Magnetic field separating the space-charge regimes of a Penning cell

Result

A Penning cell is one anode cylinder of an ion pump, closed by a cathode plate facing each end, with a magnetic field along the cylinder axis. Let the anode have radius a and potential V above the cathodes. For a cold, uniform electron column that fills the cell, two conditions limit the electron density n. They give equal limits at the field

  Bₜ = (1/a) √(8(m/e)V).

Below Bₜ the magnetic field sets the largest density, which grows as B². Above Bₜ the anode voltage sets it, and it no longer depends on B.

Premises and conventions

• SI units are used. The electron has mass m and charge −e, with e > 0.
• Cylindrical coordinates r, θ, z are used. The applied field B points along +z and is uniform. A positive angular velocity ω turns from +x towards +y.
• The cathodes are at φ = 0 and the anode, at r = a, is at φ = V > 0.
• The column is long compared with a, so the field inside it is computed as for an infinite cylinder. Its density n is uniform from r = 0 to r = a.
• The charge of ions and the collisions with gas are left out.
• The electrons are cold: at each radius they share one velocity, a rotation about the axis with the same ω at all radii. There is no pressure term.
• The motion is non-relativistic, and the magnetic field made by the rotating electrons is left out. Step 6 gives the ratio that has to be small for both.

Step 1. Potential inside the column

Apply Gauss's law to a coaxial cylinder of radius r < a and length ℓ. The enclosed charge is −n e π r² ℓ and the field is radial, so

  Eᵣ · 2πrℓ = −n e π r² ℓ / ε₀
  Eᵣ = −n e r / (2ε₀).  (1)

Since Eᵣ = −dφ/dr, integration from r to the anode gives

  V − φ(r) = ∫ n e r′/(2ε₀) dr′ (from r to a) = n e (a² − r²)/(4ε₀)
  φ(r) = V − n e (a² − r²)/(4ε₀).  (2)

The potential is lowest on the axis, where

  φ(0) = V − n e a²/(4ε₀).  (3)

Step 2. Limit set by the voltage

An electron at rest on the axis has potential energy −eφ(0). At a cathode its potential energy is zero. If φ(0) > 0, it lacks the energy to reach a cathode. If φ(0) < 0, it has energy to spare and the cathode potential no longer confines it. The column is therefore required to satisfy φ(0) ≥ 0. By (3) this means

  n ≤ n₁, with n₁ = 4ε₀V/(e a²).  (4)

At n = n₁ the depression is full: the axis has dropped to cathode potential.

Step 3. Limit set by the magnetic field

An electron on a circle of radius r has velocity rω in the θ direction. The magnetic force −e v×B then has the radial component −e r ω B, which points inwards for ω > 0. The electric force −eEᵣ = n e² r/(2ε₀) points outwards. Circular motion needs the radial acceleration −ω²r, so

  −m ω² r = n e² r/(2ε₀) − e r ω B.  (5)

The radius cancels, which confirms that a uniform column can rotate rigidly. Solving (5) for n gives

  n = (2ε₀/e²)(e B ω − m ω²).  (6)

Define the cyclotron frequency Ω = eB/m and complete the square:

  n = ε₀B²/(2m) − (2ε₀m/e²)(ω − Ω/2)².  (7)

The last term subtracts a quantity that cannot be negative. Hence

  n ≤ n₂, with n₂ = ε₀B²/(2m).  (8)

This is the Brillouin limit. It is reached at ω = Ω/2. For a smaller density, (7) has two real solutions,

  ω± = (Ω/2)[1 ± √(1 − n/n₂)].  (9)

The slow solution ω₋ is used from here on, because it keeps the electrons away from the cathodes at every radius, as the next step shows.

Step 4. Confinement away from the axis

The condition φ(0) ≥ 0 was obtained for an electron on the axis. An electron at radius r also has rotational energy, so its total energy has to be checked. From (2) and (3), φ(r) = φ(0) + n e r²/(4ε₀), and therefore

  W(r) = −eφ(0) − n e² r²/(4ε₀) + ½ m ω₋² r².  (10)

Multiplying the two solutions in (9) gives

  ω₋ω₊ = (Ω²/4)(n/n₂) = n e²/(2ε₀m).

Because ω₋ ≤ ω₊, it follows that ω₋² ≤ n e²/(2ε₀m). The rotational energy in (10) is then at most n e² r²/(4ε₀), and

  W(r) ≤ −eφ(0) ≤ 0.  (11)

An electron at a cathode has W ≥ 0. In the steady fields of the column W is conserved, so for φ(0) > 0 no electron of the slow rotation can reach a cathode. The case φ(0) = 0 is the edge of this condition.

Step 5. The field at which the limits meet

Every density that satisfies both (4) and (8) has a real rotation frequency and a non-negative axis potential. The largest density is therefore the smaller of n₁ and n₂. Setting them equal,

  ε₀Bₜ²/(2m) = 4ε₀V/(e a²).

The constant ε₀ cancels. Multiplying by 2m gives Bₜ² = 8(m/e)V/a², and the positive root is

  Bₜ = (1/a) √(8(m/e)V).  (12)

Dividing (8) by (4) gives n₂/n₁ = B²/Bₜ². This ratio separates two regimes:

• B < Bₜ: the largest density is n₂, proportional to B² and independent of V. Inserting n₂ in (3) gives φ(0) = V(1 − B²/Bₜ²), so the depression is partial.
• B > Bₜ: the largest density is n₁, proportional to V and independent of B. The depression is full. With n/n₂ = Bₜ²/B², the slow rotation is ω₋ = (Ω/2)[1 − √(1 − Bₜ²/B²)].

For a fixed magnet and cell the same boundary can be read as a voltage, Vₜ = (e/m)B²a²/8. Raising V increases the largest density up to Vₜ. Beyond Vₜ the density stays at n₂.

Step 6. Two checks

Check by a single orbit. Let one electron start at rest on the axis with φ(0) = 0 and move in the plane perpendicular to B. A radial velocity dr/dt produces the azimuthal force eB dr/dt, so the torque equation is

  d(m r² dθ/dt)/dt = e B r dr/dt = d(eBr²/2)/dt.

With the start at r = 0, this integrates to dθ/dt = eB/(2m) = Ω/2. If the electron just grazes the anode, its radial velocity there is zero and energy conservation gives

  ½ m a² (eB/(2m))² = eV.

This is B² = 8(m/e)V/a², the same field as (12). The argument used the potential difference between axis and anode, but not the charge distribution between them.

Check of the omitted terms. At Bₜ and the density n₁ = n₂, the column rotates at Ω/2. By the orbit calculation, the kinetic energy at r = a is eV, which is the fraction

  δ = eV/(mc²)  (13)

of the electron rest energy. The rotating charge also carries an azimuthal current density of magnitude n e r Ω/2. Treated as a set of nested long solenoids, it changes the field on the axis by

  |ΔB| = μ₀ ∫ n e r (Ω/2) dr (from 0 to a) = μ₀ n e Ω a²/4.

Inserting n₁, Ω = eBₜ/m and μ₀ε₀ = 1/c² gives |ΔB|/Bₜ = eV/(mc²) = δ. One condition, δ ≪ 1, thus covers both the non-relativistic motion and the omitted self-field at the boundary.

Numerical illustration

Take an ion-pump cell with V = 5 kV and a = 10 mm, and treat its electrons as the column defined above. Equation (12) gives

  Bₜ = 0.0477 T,

and the density at the boundary is

  n₁ = n₂ = 1.11 × 10¹⁰ cm⁻³.

The ratio (13) is δ = 0.00978.

Now compare two applied fields, one on each side of Bₜ.

• At B = 0.03 T the Brillouin limit applies. The largest density is 4.37 × 10⁹ cm⁻³, and the axis stays at 3.02 kV above the cathodes.
• At B = 0.1 T the Brillouin limit would allow 4.86 × 10¹⁰ cm⁻³, but full depression stops the density at 1.11 × 10¹⁰ cm⁻³. The axis is at cathode potential, and the column rotates at ω₋ = 1.06 × 10⁹ rad/s.

Within this model, a stronger magnet raises the largest electron density of the cell up to 0.0477 T. Above that field, a higher density requires a higher anode voltage or a smaller cell radius, as n₁ = 4ε₀V/(e a²) states.

Step 5 is illustrated by plotting the two density limits n₁ and n₂ against B, with V = 5 kV and a = 10 mm held fixed. The curves cross at Bₜ, and the largest density follows the lower of the two: the rising n₂ below Bₜ and the constant n₁ above it.

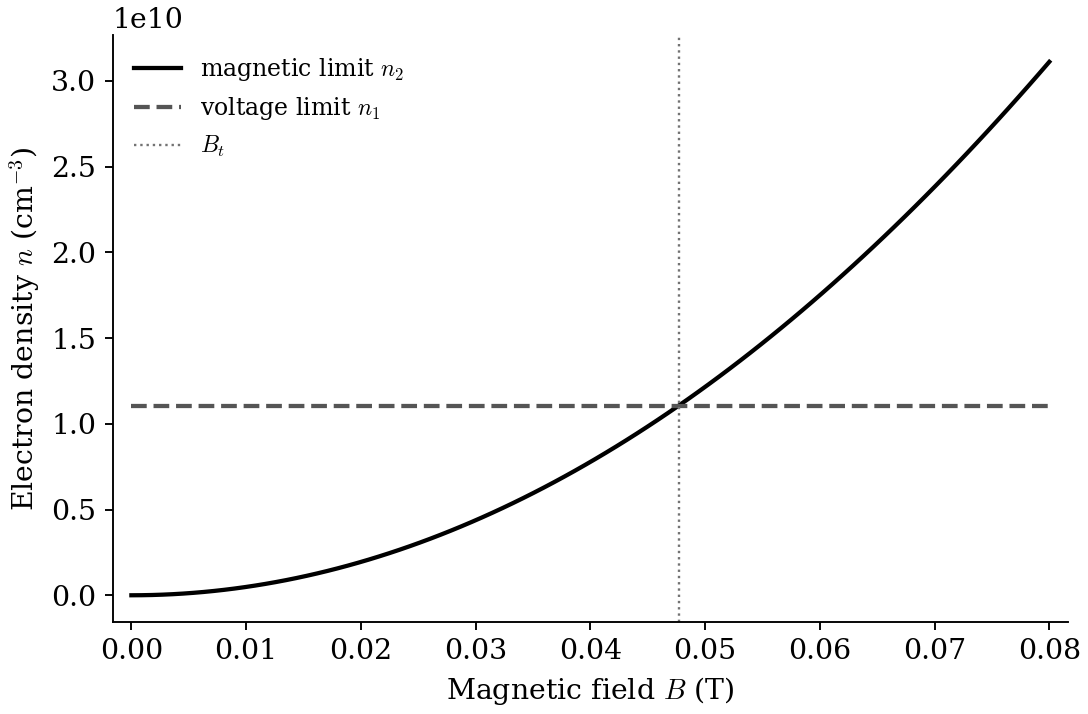

